The coupled orbital–configuration Hessian and its folded form

Problem 1. Parametrize a multiconfigurational state and find the conditions for its energy to be stationary.

Lecturer: Take a spin-free Hamiltonian H with real integrals over real orthonormal orbitals. A fixed set of real orthonormal configurations spans the configuration-interaction (CI) space. Let |0⟩ be a real normalized state in that space, with E₀ = ⟨0|H|0⟩, and let the states |i⟩ be a real orthonormal basis of its complement within the CI space. The spin-summed operator E_pq moves an electron from orbital q to orbital p. Label orbital pairs p < q by μ and define, with real x and c,

T_μ = E_pq − E_qp,   κ = Σ_μ x_μ T_μ,
|Ψ⟩ = exp(−κ)(|0⟩ + Σ_i c_i|i⟩)/√(1 + cᵀc).   (1)

The energy is W(x,c) = ⟨Ψ|H|Ψ⟩. We omit the pairs whose T_μ maps the CI space into itself, because c can reproduce their effect.

Student: I see no Lagrange multipliers. What keeps the orbitals orthonormal and the state normalized?

Lecturer: κ is real and antisymmetric, so exp(−κ) is orthogonal, and the square root normalizes the CI vector. Now expand:

exp(κ) H exp(−κ) = H + [κ,H] + ½[κ,[κ,H]] + …   (2)

The terms of W linear in c and x give the gradients

(g_c)_i = 2⟨i|H|0⟩,
(g_o)_μ = ⟨0|[T_μ,H]|0⟩ = −2⟨0|H T_μ|0⟩.   (3)

Both vanish at a stationary point. The first condition makes |0⟩ an eigenvector of H projected onto the CI space.

Student: But you have not checked the omitted rotations.

Lecturer: For them T_μ|0⟩ lies in the CI space and is orthogonal to |0⟩. It is a combination of the |i⟩, so g_c = 0 makes their gradients vanish too.

Problem 2. Find the three blocks of the Hessian at a stationary point.

Lecturer: Insert (2) into W and use 1/(1 + cᵀc) = 1 − cᵀc + …. The commutator [T_μ,H] is symmetric, so ⟨0|[T_μ,H]|i⟩ = ⟨i|[T_μ,H]|0⟩. The second-order terms are

Σ_ij c_i c_j (⟨i|H|j⟩ − E₀δ_ij) + 2 Σ_iμ c_i x_μ ⟨i|[T_μ,H]|0⟩ + ½ Σ_μν x_μ x_ν ⟨0|[T_μ,[T_ν,H]]|0⟩.

Write them as ½cᵀG_cc c + cᵀG_co x + ½xᵀG_oo x. The blocks of the Hessian G are then

(G_cc)_ij = 2(⟨i|H|j⟩ − E₀δ_ij),
(G_co)_iμ = 2⟨i|[T_μ,H]|0⟩,   G_oc = G_coᵀ,
(G_oo)_μν = ½⟨0|[T_μ,[T_ν,H]] + [T_ν,[T_μ,H]]|0⟩.   (4)

Student: Why symmetrize? The expansion contained a single ordering.

Lecturer: The product x_μ x_ν picks out the symmetric part. By the Jacobi identity the two orderings differ by ⟨0|[[T_μ,T_ν],H]|0⟩. Since [T_μ,T_ν] is again a rotation generator, this difference is an orbital gradient, and it vanishes at the stationary point.

Student: And with exp(+κ) I would get a different answer.

Lecturer: That replaces x by −x. It reverses G_co and G_oc and leaves G_cc, G_oo and any product containing two coupling blocks unchanged.

Problem 3. Eliminate the CI variables and compare the resulting orbital curvature with G_oo.

Lecturer: Suppose the CI root is nondegenerate, so that G_cc is invertible. At displaced orbitals the condition ∂W/∂c = 0 reads G_cc c + G_co x = 0 to first order, and so

c(x) = −G_cc⁻¹G_co x + O(|x|²).   (5)

Completing the square gives, through second order,

W = E₀ + ½(c + G_cc⁻¹G_co x)ᵀG_cc(c + G_cc⁻¹G_co x) + ½xᵀG_eff x,   (6)

where the folded Hessian is

G_eff = G_oo − Δ,   Δ = G_oc G_cc⁻¹G_co.   (7)

Student: You dropped a quadratic term in (5) while computing a quadratic energy.

Lecturer: At second order that term multiplies g_c, which is zero. Thus G_eff is the Hessian of the energy with the CI problem solved anew at each x, whereas G_oo is the Hessian with the CI coefficients frozen.

To compare them, choose the |i⟩ as the other CI eigenstates, with energies E_i. Then G_cc is diagonal, and

xᵀ(G_oo − G_eff)x = Σ_i [(G_co x)_i]²/[2(E_i − E₀)].   (8)

For the lowest root every denominator is positive. Hence G_eff is never stiffer than G_oo, and the two curvatures along x are equal precisely when G_co x = 0.

Student: Why insist on the lowest root? Relaxation should lower any energy.

Lecturer: An excited root is not a minimum in c. Each state below it contributes a nonpositive term to (8), so the sum can be negative.

Student: Then at least positive definite G_cc and G_oo guarantee a minimum.

Lecturer: They do not. With one variable of each kind, take G_cc = G_oo = 1 and G_co = 2, which gives G_eff = −3. By (6), when G_cc is positive definite, G is positive definite if and only if G_eff is.

Problem 4. Find the convergence rate of the uncoupled two-step method.

Lecturer: One cycle solves the CI problem at fixed orbitals and then minimizes the energy over the orbitals at fixed CI coefficients. Take G_cc and G_oo positive definite, start near the stationary point, and measure x and c from it. To first order, cycle n gives

cₙ₊₁ = −G_cc⁻¹G_co xₙ,   xₙ₊₁ = −G_oo⁻¹G_oc cₙ₊₁.

Therefore

xₙ₊₁ = M xₙ + O(|xₙ|²),
M = G_oo⁻¹G_oc G_cc⁻¹G_co = 1 − G_oo⁻¹G_eff.   (9)

Student: M need not be symmetric. Its eigenvalues could be complex.

Lecturer: It is similar to G_oo^(−1/2) Δ G_oo^(−1/2), which is symmetric and positive semidefinite. Its eigenvalues are therefore real and nonnegative, and the Rayleigh principle gives its spectral radius as

ρ = max (xᵀΔx/xᵀG_oo x) = 1 − min (xᵀG_eff x/xᵀG_oo x),   (10)

taken over nonzero x. So ρ is the largest fraction of the frozen curvature that CI relaxation removes, and ρ < 1 precisely when G_eff is positive definite. In the linearized cycle each eigencomponent of the error is multiplied by its eigenvalue. For 0 < ρ < 1 the method converges linearly, with the slowest component shrinking by the factor ρ per cycle.

Student: I would take a Newton step for the orbitals. Newton's method converges quadratically.

Lecturer: After the CI step the orbital gradient is g_o = G_oo xₙ + G_oc cₙ₊₁ = G_eff xₙ to first order. The step −G_oo⁻¹g_o therefore reproduces (9). The step −G_eff⁻¹g_o cancels the linear error and leaves O(|xₙ|²), so it is the folded Hessian that gives your quadratic convergence.

Student: What if I update both sets at once, each from the other's old values?

Lecturer: Then xₙ₊₁ = −G_oo⁻¹G_oc cₙ, so xₙ₊₂ = M xₙ to first order. The factor per cycle becomes √ρ.

Problem 5. Two electrons form a singlet in three orbitals. The CI space contains all singlet configurations of orbitals 1 and 2, and orbital 3 is empty. Show that the lowest root is stationary for the following assumed model integrals, given in hartree.

h₁₁ = −1.00     h₂₂ = −0.75     h₃₃ = −0.40
h₁₃ = 0.01     h₂₃ = 0.18
(11|11) = 0.60     (22|22) = 0.50     (33|33) = 0.50
(11|22) = 0.45     (11|33) = 0.40     (22|33) = 0.40
(12|12) = 0.15     (13|13) = 0.08     (23|23) = 0.06
(12|13) = 0.06     (12|23) = 0.03     (13|23) = 0.02

The one-electron matrix h is symmetric. In (pq|rs), orbitals p and q belong to electron 1, and (pq|rs) = (qp|rs) = (rs|pq). Integrals not fixed by the table and these symmetries are zero. All energies and Hessians below are in hartree, with x in radians.

Lecturer: The spatial singlet functions are |pp⟩ = φ_pφ_p and |pq⟩ = (φ_pφ_q + φ_qφ_p)/√2. Between orbital products, H has the elements ⟨φ_pφ_q|H|φ_rφ_s⟩ = h_pr δ_qs + δ_pr h_qs + (pr|qs). For distinct p, q, r this gives

⟨pp|H|pp⟩ = 2h_pp + (pp|pp),
⟨pp|H|qq⟩ = (pq|pq),
⟨pq|H|pq⟩ = h_pp + h_qq + (pp|qq) + (pq|pq),
⟨pp|H|pq⟩ = √2[h_pq + (pp|pq)],
⟨pp|H|qr⟩ = √2(pq|pr),
⟨pq|H|pr⟩ = h_qr + (pp|qr) + (pq|pr).

Student: Then |v⟩ = |12⟩ decouples within the CI space, with energy E_v = -1.150. The block of |11⟩ and |22⟩ has diagonal elements -1.400 and -1.000 and coupling 0.15. Its eigenvalues are E₀ = -1.450 and E_u = -0.950, and its eigenvectors are

|0⟩ = a|11⟩ + b|22⟩,   |u⟩ = −b|11⟩ + a|22⟩,

with a = 0.9487 and b = −0.3162, so b/a = −1/3. That makes |0⟩ the lowest root, but I have not optimized any orbital.

Lecturer: The rotation between orbitals 1 and 2 preserves the CI space. That leaves T₁ = E₁₃ − E₃₁ and T₂ = E₂₃ − E₃₂, with

T₁|0⟩ = −√2 a|13⟩,   T₂|0⟩ = −√2 b|23⟩.

Equation (3) gives

(g_o)₁ = 4a[a h₁₃ + b(12|23)],   (g_o)₂ = 4b[a(12|13) + b h₂₃].

The table has (12|23) = 3h₁₃ and h₂₃ = 3(12|13), so both vanish.

Problem 6. Evaluate the Hessian blocks of the model.

Student: If all gradients vanish, I can set H|0⟩ = E₀|0⟩ inside the commutators.

Lecturer: The gradients remove the components along |u⟩, |v⟩, |13⟩ and |23⟩, but there is a sixth singlet. What remains is

H|0⟩ = E₀|0⟩ + w|33⟩,   w = a(13|13) + b(23|23) = 0.0569.

The CI block is diagonal, with

G_uu = 2(E_u − E₀) = 1.000,   G_vv = 2(E_v − E₀) = 0.600.

For the coupling, T_μH|0⟩ is a combination of |13⟩ and |23⟩ and has no component in the CI space. Hence (G_co)_iμ = −2⟨i|H T_μ|0⟩. Using the vanishing gradients and a² + b² = 1, we get

G_u1 = 4(12|23) = 0.1200,
G_u2 = −4(12|13) = -0.2400,
G_v1 = 2√2 a[h₂₃ + (12|13)] = 0.6440,
G_v2 = 2√2 b[h₁₃ + (12|23)] = -0.0358.

Student: So w has dropped out after all.

Lecturer: It enters the orbital block. Opening the commutators in (4) gives

(G_oo)_μν = −2⟨0|T_μ H T_ν|0⟩ + ⟨0|H(T_μT_ν + T_νT_μ)|0⟩.

Here T₁²|0⟩ = 2a(|33⟩ − |11⟩) and T₂²|0⟩ = 2b(|33⟩ − |22⟩). The mixed products acting on |0⟩ give multiples of |12⟩, which is orthogonal to H|0⟩. Therefore

G₁₁ = 4a²(⟨13|H|13⟩ − E₀) + 4aw = 2.1240,
G₂₂ = 4b²(⟨23|H|23⟩ − E₀) + 4bw = 0.2320,
G₁₂ = 4ab(13|23) = -0.0240.

Problem 7. Fold the model Hessian, classify the stationary point, and find the two-step rate.

Student: Since G_cc is diagonal, Δ_μν = G_uμ G_uν/G_uu + G_vμ G_vν/G_vv. I obtain

element     G_oo       Δ          G_eff
11          2.1240     0.7056     1.4184
22          0.2320     0.0597     0.1723
12          -0.0240    -0.0672    0.0432

The off-diagonal element has gone up. Does that contradict (8)?

Lecturer: Equation (8) orders quadratic forms, which allows an off-diagonal element to rise. The eigenvalues fall from 0.232 and 2.12 for G_oo to 0.171 and 1.42 for G_eff. Both remain positive, and G_cc is positive definite, so the point is a local minimum.

The eigenvalues of M = G_oo⁻¹Δ are ½[tr M ± √((tr M)² − 4 det M)], namely ρ = 0.3855 and 0.1984. Reducing the slowest error component tenfold takes ln 10/ln(1/ρ) = 2.42 cycles on average. Simultaneous updating has the factor √ρ = 0.621. The slowest direction is the unit eigenvector d = (0.456, −0.890) of M.

Student: All of that rests on one expansion. I want it checked against the unexpanded energy.

Lecturer: Rotate the orbitals by x = ±td with t = 0.001, and form the second difference [W(td) + W(−td) − 2E₀]/t². With c frozen at zero it is 0.6449, against dᵀG_oo d = 0.6449. With the CI matrix diagonalized at each displacement it is 0.3963, against dᵀG_eff d = 0.3963.

The check against the unexpanded energy can be followed to larger rotations by plotting W − E₀ along x = td, with c frozen at zero and with the CI problem solved anew, beside the parabolas ½t²dᵀG_oo d and ½t²dᵀG_eff d. Each energy follows its own parabola at small t. The relaxed curve lies below the frozen one, because along d the CI relaxation removes the fraction ρ = 0.3855 of the curvature at the stationary point.

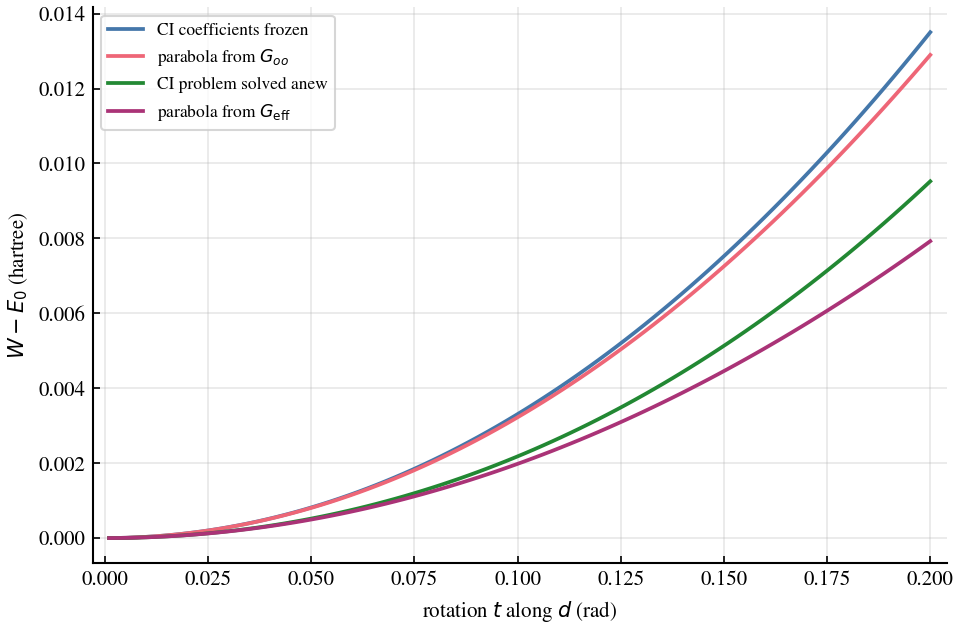

Now start at x = sd with s = 0.0001, solve the CI problem, and compute the orbital gradient of the unexpanded energy. The step −G_oo⁻¹g_o multiplies |x| by 0.3853, which agrees with ρ to within one percent. The step −G_eff⁻¹g_o, which cancels the linear error, multiplies |x| by 2.4 × 10⁻⁴.